# Choosing a phase setting for a robust zero overlap

Two spinless fermions on a four-site ring occupy plane waves with phase advances 0 and 90° per site. A second Slater determinant has the bond orbitals $(|1\rangle+e^{i\alpha}|2\rangle)/\sqrt2$ and $(|3\rangle+e^{i\beta}|4\rangle)/\sqrt2$. The exact overlap probability is $P=(\text{direct}-\text{exchange})^2$.

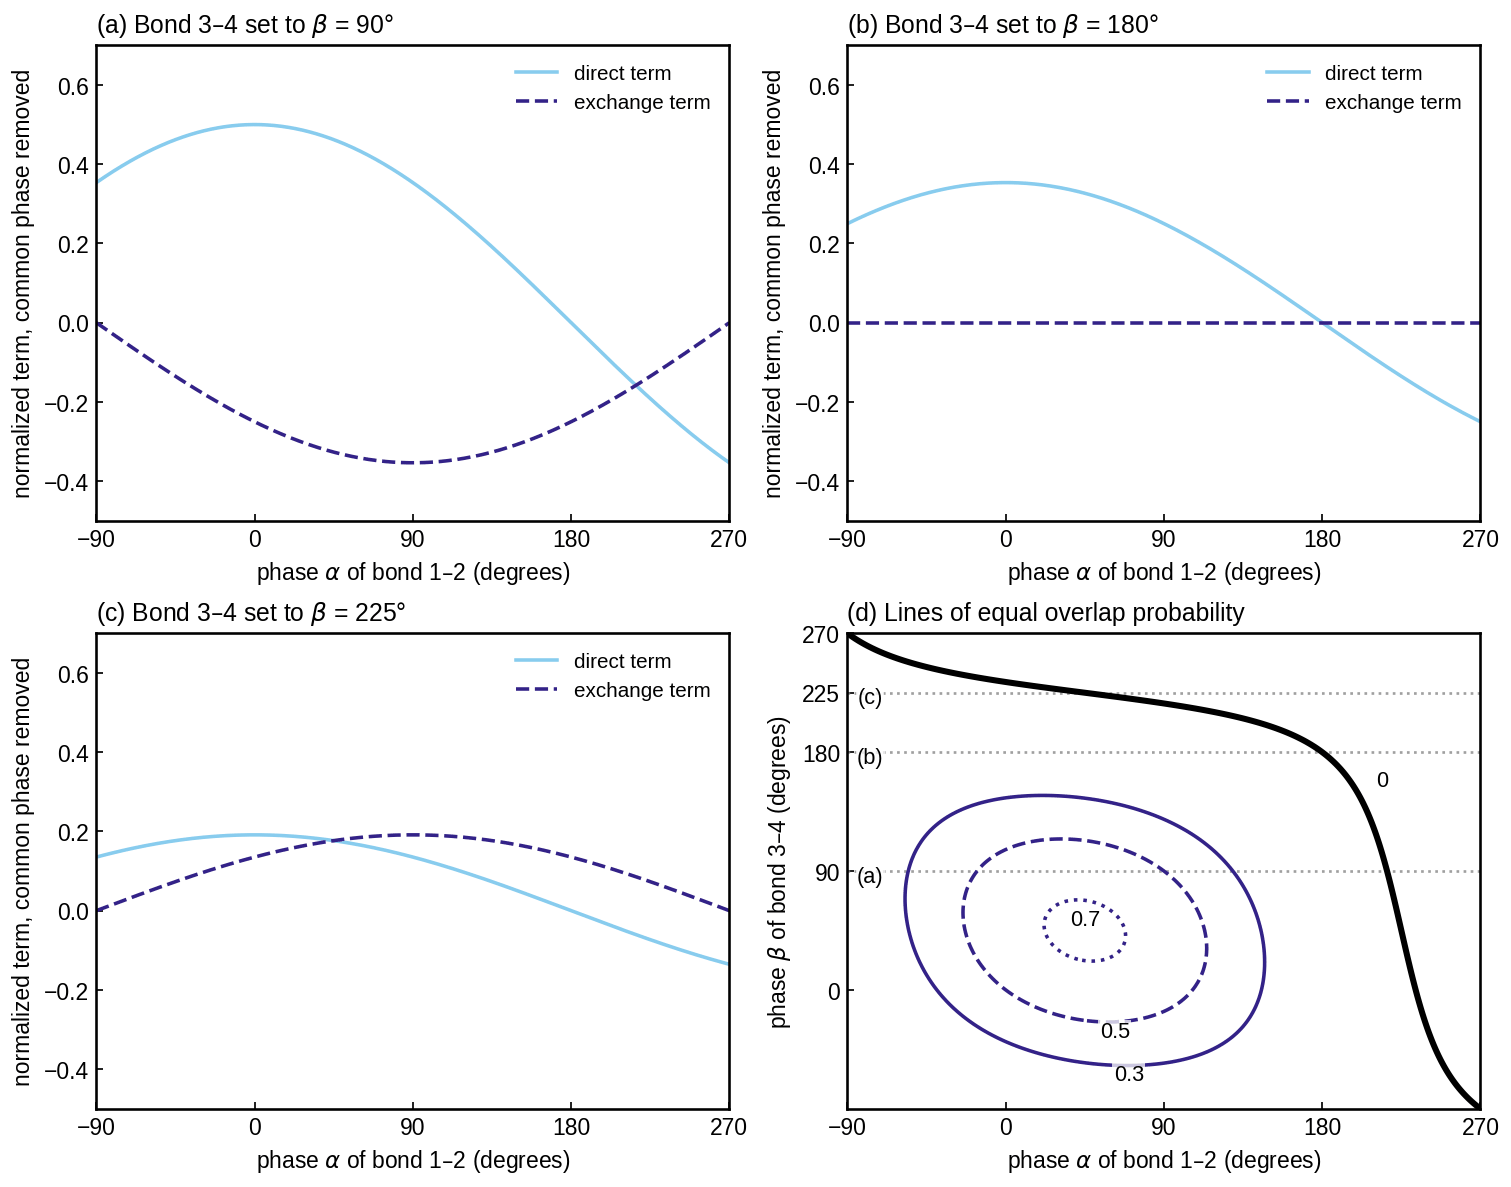

**Exercise.** You need the two states orthogonal. You can hold $\beta$ exactly at 90°, 180° or 225°, but $\alpha$ may miss its target by up to 45° either way. Choose $\beta$ and the target $\alpha$, and estimate the worst $P$.

**Solution.** Orthogonality requires the two curves to cross. From each crossing, move 45° sideways and read the vertical gap:

- (a): about 0.3, so $P\approx0.09$
- (b): about 0.14, so $P\approx0.02$
- (c): between 0.05 and 0.06, so $P\approx0.003$

Choose $\beta=225^\circ$ and aim for the crossing in (c), at $\alpha\approx45^\circ$.

The most tolerant zero is thus one where two finite terms cancel, while in (b) both terms vanish. At $\beta=225^\circ$ the bond 3–4 orbital overlaps only weakly, and equally, with both plane waves, which keeps the gap small for every $\alpha$.

The price appears in (d): the thick zero line is shallow there, so the setting forgives errors in $\alpha$ but not in $\beta$.